Dear colleague,

A series $LC$ branch across your junction acts on slow motion of the phase as an added capacitance, without friction. I derive this in seven problems, first for a general bath and then for your circuit.

## Problem 1. The memory kernel

A coordinate $q$ of mass $M$ in a potential $V(q)$ is coupled to harmonic oscillators through the Lagrangian

$$\mathcal L=\frac M2\dot q^2-V(q)+\sum_j\frac{m_j}{2}\left[\dot x_j^2-\omega_j^2(x_j-a_jq)^2\right],\tag{1}$$

with real constants $a_j$. My convention for the spectral density is

$$J(\omega)=\frac\pi2\sum_j m_ja_j^2\omega_j^3\,\delta(\omega-\omega_j)\ge0.\tag{2}$$

A dense set of oscillators is described by a continuum $J$, and I assume throughout that $\int_0^\infty d\omega\,J/\omega$ is finite and nonzero. Eliminate the oscillators and find the Laplace transform of the friction kernel.

**Solution.** The stretch $y_j=x_j-a_jq$ obeys $\ddot y_j+\omega_j^2y_j=-a_j\ddot q$, so that

$$y_j(t)=y_j(0)\cos\omega_jt+\frac{\dot x_j(0)}{\omega_j}\sin\omega_jt-a_j\int_0^t dt'\cos\omega_j(t-t')\,\dot q(t').$$

Insert this into $M\ddot q+V'(q)=\sum_jm_j\omega_j^2a_jy_j$ and collect the terms containing $y_j(0)$ and $\dot x_j(0)$ into a force $\xi(t)$:

$$M\ddot q+M\int_0^t dt'\,\gamma(t-t')\dot q(t')+V'(q)=\xi(t),\tag{3}$$

$$M\gamma(t)=\sum_jm_ja_j^2\omega_j^2\cos\omega_jt=\frac2\pi\int_0^\infty d\omega\,\frac{J(\omega)}{\omega}\cos\omega t.$$

Define $\hat\gamma(z)=\int_0^\infty dt\,e^{-zt}\gamma(t)$ for $\operatorname{Re}z>0$. The transform of $\cos\omega t$ is $z/(\omega^2+z^2)$, hence

$$M\hat\gamma(z)=z\,\mu(z),\qquad \mu(z)=\frac2\pi\int_0^\infty d\omega\,\frac{J(\omega)}{\omega(\omega^2+z^2)}.\tag{4}$$

The function $\mu$ has the dimension of $M$. In the transform of (3), inertia and friction combine into $z^2[M+\mu(z)]$ multiplying $\hat q(z)$.

## Problem 2. The influence functional

Show that the same $\mu$ governs quantum equilibrium at inverse temperature $\beta=1/k_BT$.

**Solution.** The partition function is an integral over paths of period $\hbar\beta$ in imaginary time $\tau$, weighted by $e^{-S/\hbar}$, where $S$ is the Euclidean action. Expand $q(\tau)=\sum_nq_ne^{i\nu_n\tau}$ with $\nu_n=2\pi n/\hbar\beta$, and expand each oscillator likewise. Dropping the index $j$, one oscillator contributes

$$\frac{\hbar\beta}{2}\,m\sum_n\left[\nu_n^2|x_n|^2+\omega^2|x_n-aq_n|^2\right].$$

Completing the square turns the bracket into

$$(\nu_n^2+\omega^2)\left|x_n-\frac{\omega^2aq_n}{\nu_n^2+\omega^2}\right|^2+\frac{a^2\omega^2\nu_n^2}{\nu_n^2+\omega^2}|q_n|^2.$$

After a shift of $x_n$, the Gaussian integral over the first term is independent of $q$ and gives the partition function of the free oscillator. The second term, summed over oscillators with (2), leaves the influence functional $e^{-S_{\rm infl}/\hbar}$ with

$$S_{\rm infl}=\frac{\hbar\beta}{2}\sum_{n\ne0}\nu_n^2\,\mu(|\nu_n|)\,|q_n|^2.\tag{5}$$

The bare kinetic action has the same form with $M$ in place of $\mu$. Each Fourier component of the path therefore carries the mass $M+\mu(|\nu_n|)$.

## Problem 3. The added mass

Find the limit of $\mu(z)$ as real $z\to0^+$, give conditions under which it is finite, and bound the error of using it for slow paths.

**Solution.** The integrand in (4) is nonnegative and grows as $z$ decreases. By the monotone convergence theorem, $\mu(z)$ rises to

$$\Delta M=\frac2\pi\int_0^\infty d\omega\,\frac{J(\omega)}{\omega^3},\tag{6}$$

whether this is finite or infinite. The premise of Problem 1 makes the integral converge at high frequency. It converges at low frequency if $J=O(\omega^s)$ with $s>2$, or if the bath has a gap, meaning $J=0$ for $\omega<\omega_g$ with $\omega_g>0$. Whenever (6) is finite,

$$\boxed{\hat\gamma(z)\simeq z\,\frac{\Delta M}{M}\quad(z\to0^+),\qquad M_*=M+\Delta M,}\tag{7}$$

where $M_*$ is the limit of $M+\mu(z)$. With (2) you find $\Delta M=\sum_jm_ja_j^2$. Thus $\Delta M\dot q^2/2$ is the kinetic energy of oscillators that follow the coordinate with unstretched springs, $x_j=a_jq$.

Now take a path whose components satisfy $|\nu_n|\le\nu_{\max}$. Monotonicity of $\mu$ and Parseval's theorem, applied to (5), give

$$\frac{\mu(\nu_{\max})}{\Delta M}\,S_{\rm kin}\le S_{\rm infl}\le S_{\rm kin},\qquad S_{\rm kin}=\frac{\Delta M}{2}\int_0^{\hbar\beta}d\tau\,\dot q^2.$$

As $\nu_{\max}$ decreases, the ratio of the bounds tends to one, and the influence action becomes a local kinetic term. With a gap, $\omega^2/(\omega^2+z^2)\ge1/(1+z^2/\omega_g^2)$ wherever $J\ne0$, so

$$\frac{\Delta M}{1+z^2/\omega_g^2}\le\mu(z)\le\Delta M.$$

The influence action then falls short of $S_{\rm kin}$ by a fraction of at most $\nu_{\max}^2/\omega_g^2$.

## Problem 4. The threshold at $s=2$

Take $J=\eta\,\omega_c(\omega/\omega_c)^s$ below a cutoff $\omega_c$ and zero above it, with $\eta>0$ and $s>0$. The case $s=1$ is called Ohmic, and $s>1$ super-Ohmic. Find $\mu(z)$ at small $z$.

**Solution.** Substituting $\omega=zu$ in (4) gives

$$\mu(z)=\frac{2\eta}{\pi\omega_c}\left(\frac z{\omega_c}\right)^{s-2}\int_0^{\omega_c/z}du\,\frac{u^{s-1}}{1+u^2}.$$

For $s>2$, the limit follows directly from (6):

$$\Delta M=\frac{2\eta}{\pi\omega_c(s-2)}.$$

For $s=2$, the integral is elementary and grows logarithmically as $z\to0$:

$$\mu(z)=\frac{\eta}{\pi\omega_c}\ln\left(1+\frac{\omega_c^2}{z^2}\right).$$

For $0<s<2$, the integral over $u$ tends to $\pi/[2\sin(\pi s/2)]$, and

$$\mu(z)\simeq\frac{\eta}{\omega_c\sin(\pi s/2)}\left(\frac z{\omega_c}\right)^{s-2}.$$

At $s=1$ this gives the constant friction coefficient $M\hat\gamma\to\eta$. The added mass thus diverges in the infrared for every $s\le2$, including the super-Ohmic range $1<s\le2$.

The condition $J/\omega^2\to0$ does not by itself make the mass finite. If $J\propto\omega^2/\ln(\omega_c/\omega)$ near zero frequency, the integrand of (6) has the antiderivative $-\ln\ln(\omega_c/\omega)$, up to a constant factor, and this is unbounded as $\omega\to0$. The criterion you need is the convergence of (6).

## Problem 5. Drift and energy loss

(a) Set $V=0$, start the oscillators at rest and unstretched, and give the coordinate a velocity $v_0$. Find its mean velocity at long times. (b) Impose $q=A\cos\Omega t$ and find the steady energy loss, for $J$ smooth near $\Omega$.

**Solution.** (a) These initial conditions make $\xi=0$. The transform of (3) for $v=\dot q$ reads $M(z\hat v-v_0)+z\mu\hat v=0$, so

$$z\hat v(z)=\frac{Mv_0}{M+\mu(z)}\;\longrightarrow\;\frac{Mv_0}{M_*}\qquad(z\to0^+).$$

The left side is the time average of $v$ with the normalised weight $ze^{-zt}$. For finite $\Delta M$ the coordinate therefore keeps drifting, with the velocity of a free mass $M_*$ that carries the initial momentum. For infinite $\Delta M$ the mean velocity vanishes.

(b) With time dependence $e^{-i\Omega t}$ and $\Omega>0$, put $z=-i\Omega+0^+$. The imaginary part of $1/(\omega^2+z^2)$ becomes $\pi\delta(\omega-\Omega)/2\Omega$, so that

$$\operatorname{Im}\mu=\frac{J(\Omega)}{\Omega^2},\qquad M\operatorname{Re}\hat\gamma=\frac{J(\Omega)}{\Omega}.$$

The mean absorbed power is this friction coefficient times $\Omega^2A^2/2$, and the energy lost per radian is $J(\Omega)A^2/2$. Dividing by $M_*\Omega^2A^2/2$ defines the loss ratio

$$\ell(\Omega)=\frac{J(\Omega)}{M_*\Omega^2}.\tag{8}$$

For $J\propto\omega^s$ with $s>2$, it vanishes as $\Omega^{s-2}$ when the motion is slowed. Inside a gap it is zero at finite frequency.

## Problem 6. Your circuit as a bath

Your junction has capacitance $C$, critical current $I_c$ and phase $\varphi$, which I treat as a coordinate on the real line. With $\Phi_r=\hbar/2e$, its voltage is $\Phi_r\dot\varphi$ and its Josephson energy is $E_J=\Phi_rI_c$. Across it lies an inductor $L_b$ in series with a capacitor $C_b$, both lumped and linear. Find $J$ and $\Delta M$, (a) for a lossless branch and (b) with a resistance $R$ added in series.

**Solution.** (a) Let $\Phi_r(\varphi-x)$ be the flux in the inductor, so that $\Phi_r\dot x$ is the voltage across $C_b$. Then

$$\mathcal L=\frac{\Phi_r^2C}{2}\dot\varphi^2+E_J\cos\varphi+\frac{\Phi_r^2C_b}{2}\left[\dot x^2-\omega_b^2(x-\varphi)^2\right],\qquad\omega_b^2=\frac1{L_bC_b}.$$

This is (1) with $q=\varphi$, $M=\Phi_r^2C$, and one oscillator having $m=\Phi_r^2C_b$ and $a=1$. Equations (2) and (4) give

$$J(\omega)=\frac\pi2\Phi_r^2C_b\,\omega_b^3\,\delta(\omega-\omega_b),\qquad\mu(z)=\frac{\Phi_r^2C_b}{1+z^2/\omega_b^2}.\tag{9}$$

The bath has the gap $\omega_b$, and (6) yields

$$\boxed{\Delta M=\Phi_r^2C_b,\qquad M_*=\Phi_r^2(C+C_b).}$$

Mass renormalisation here means adding $C_b$ to the junction capacitance. You can also read from (9) that $M\hat\gamma(z)=\Phi_r^2Y(z)$, where $Y=1/(zL_b+1/zC_b)$ is the admittance of the branch.

(b) I represent the resistive branch by the bath that preserves this relation, now with

$$Y(z)=\frac{zC_b}{1+zRC_b+z^2/\omega_b^2}.$$

For $R>0$ this function is analytic in $\operatorname{Re}z\ge0$ and vanishes at infinity. Poisson's formula for the half-plane then gives, for real $z>0$,

$$Y(z)=\frac{2z}{\pi}\int_0^\infty d\omega\,\frac{\operatorname{Re}Y(-i\omega)}{\omega^2+z^2}.$$

Comparison with (4) identifies

$$J(\omega)=\Phi_r^2\,\omega\operatorname{Re}Y(-i\omega)=\frac{\Phi_r^2RC_b^2\,\omega^3}{(1-\omega^2/\omega_b^2)^2+(\omega RC_b)^2}.$$

The resistor replaces the gap by a super-Ohmic tail with $s=3$. The added mass is $\Phi_r^2\lim_{z\to0}Y(z)/z=\Phi_r^2C_b$, independent of $R$. By (8), the loss ratio at low frequency is $\ell\simeq\Omega RC_b^2/(C+C_b)$, which vanishes with $\Omega$.

## Problem 7. What you would measure

Take the lossless branch and replace the Josephson potential by the harmonic well $E_J\varphi^2/2$, with inductance $L_J=\Phi_r/I_c$. Find the lower resonance and the phase variance at $T=0$, and compare both with the rule $C\to C+C_b$. Use a model circuit with the assumed values $I_c$ = 1000 nA, $C$ = 1.5 pF, $C_b$ = 1 pF and $L_b$ = 0.02 nH.

**Solution.** Write $r=C_b/C$, $\omega_0^2=1/L_JC$ and $\omega_*^2=1/[L_J(C+C_b)]$. Free oscillations require $\Omega^2[M+\mu(-i\Omega)]=E_J$, which by (9) is

$$\Omega^2\left[C+\frac{C_b}{1-\Omega^2/\omega_b^2}\right]=\frac1{L_J}.\tag{10}$$

Clearing the denominator gives $\Omega^4-B\Omega^2+\omega_0^2\omega_b^2=0$ with $B=\omega_0^2+(1+r)\omega_b^2$, whose roots are

$$\Omega_\pm^2=\tfrac12\left(B\pm\sqrt{B^2-4\omega_0^2\omega_b^2}\right).$$

The polynomial equals $-r\omega_b^4<0$ at $\Omega=\omega_b$, so $\Omega_-<\omega_b<\Omega_+$, and the lower mode lies inside the gap. Expanding (10) for $\omega_*\ll\omega_b$ gives

$$\Omega_-\simeq\omega_*\left[1-\frac{C_b}{2(C+C_b)}\frac{\omega_*^2}{\omega_b^2}\right].\tag{11}$$

For the variance, add the junction's own action to (5). Each component is Gaussian, with $\langle|\varphi_n|^2\rangle=\beta^{-1}/[\nu_n^2(M+\mu)+E_J]$. At $T\to0$ the sum over $n$ becomes an integral:

$$\langle\varphi^2\rangle=\frac{\hbar}{\pi M}\int_0^\infty\frac{(\nu^2+\omega_b^2)\,d\nu}{(\nu^2+\Omega_-^2)(\nu^2+\Omega_+^2)}=\frac{\hbar}{2M}\,\frac{1+\omega_b^2/(\Omega_-\Omega_+)}{\Omega_-+\Omega_+}.$$

The roots satisfy $\Omega_-\Omega_+=\omega_0\omega_b$ and $(\Omega_-+\Omega_+)^2=(\omega_0+\omega_b)^2+r\omega_b^2$. Therefore

$$\langle\varphi^2\rangle=\frac{\hbar}{2\Phi_r^2}\sqrt{\frac{L_J}{C+C_{\rm fl}}},\qquad C_{\rm fl}=\frac{C_b}{(1+\omega_0/\omega_b)^2}.\tag{12}$$

This is the variance of an isolated harmonic junction with added capacitance $C_{\rm fl}$.

The model circuit has $L_J$ = 0.329 nH and a branch resonance $\omega_b/2\pi$ = 35.6 GHz. Its resonance and fluctuations are:

| Description | Lowest resonance (GHz) | $\sqrt{\langle\varphi^2\rangle}$ (rad) |
|---|---|---|
| No branch | 7.163 | 0.0849 |
| Capacitance $C+C_b$ | 5.549 | 0.0747 |
| Full kernel (9) | 5.521 | 0.0772 |

The full resonance lies 0.490 % below $\omega_*$, and (11) predicts 0.486 %. The full root-mean-square phase lies 3.3 % above the value for $C+C_b$. Its correction is of first order in $1/\omega_b$ by (12), whereas that of the resonance is of second order by (11).

From the resonance you would infer, by (10), an added capacitance $C_b/(1-\Omega_-^2/\omega_b^2)$ = 1.02 pF. From the zero-point fluctuations you would infer $C_{\rm fl}$ = 0.693 pF. These values bracket $C_b$, and both tend to it as $L_b\to0$ at fixed capacitances, when the gap grows without bound and the phase oscillates undamped with the capacitance $C+C_b$.

The plot below shows both inferred capacitances against $L_b$, at fixed $I_c$ = 1000 nA, $C$ = 1.5 pF and $C_b$ = 1 pF. As $L_b$ decreases, the value from the resonance falls to $C_b$ with an error proportional to $L_b$, while $C_{\rm fl}$ rises to it with an error proportional to $\sqrt{L_b}$. You therefore need a much smaller inductance for the rule $C\to C+C_b$ to describe the fluctuations as accurately as it describes the resonance.

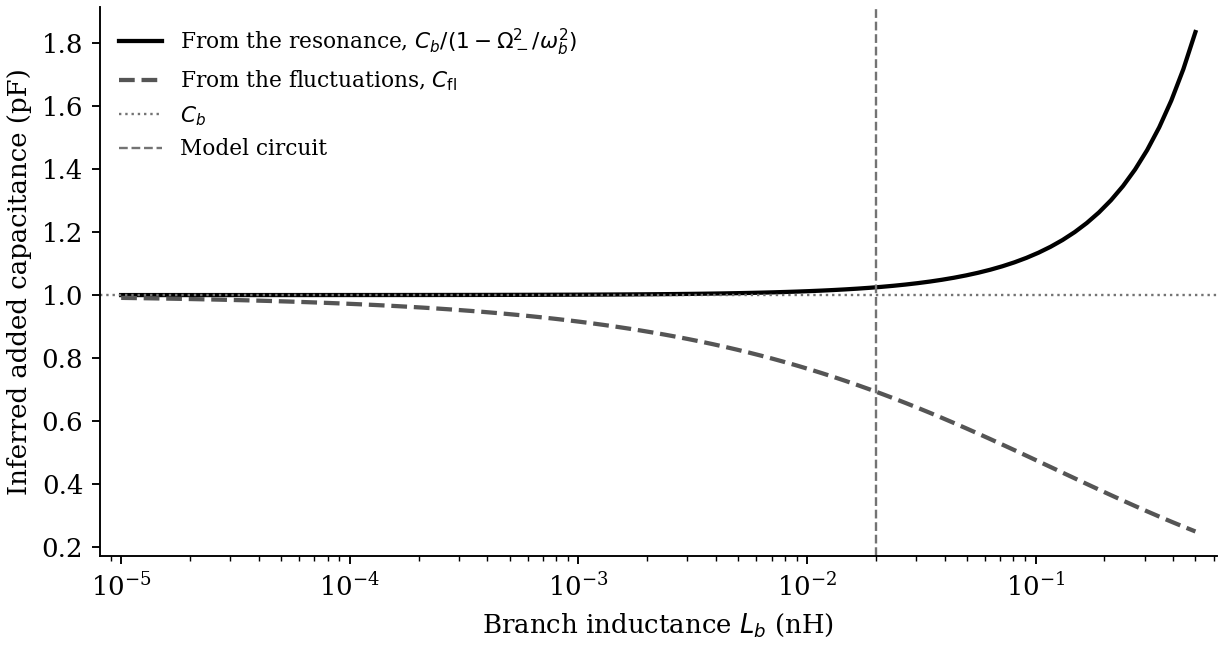

With best wishes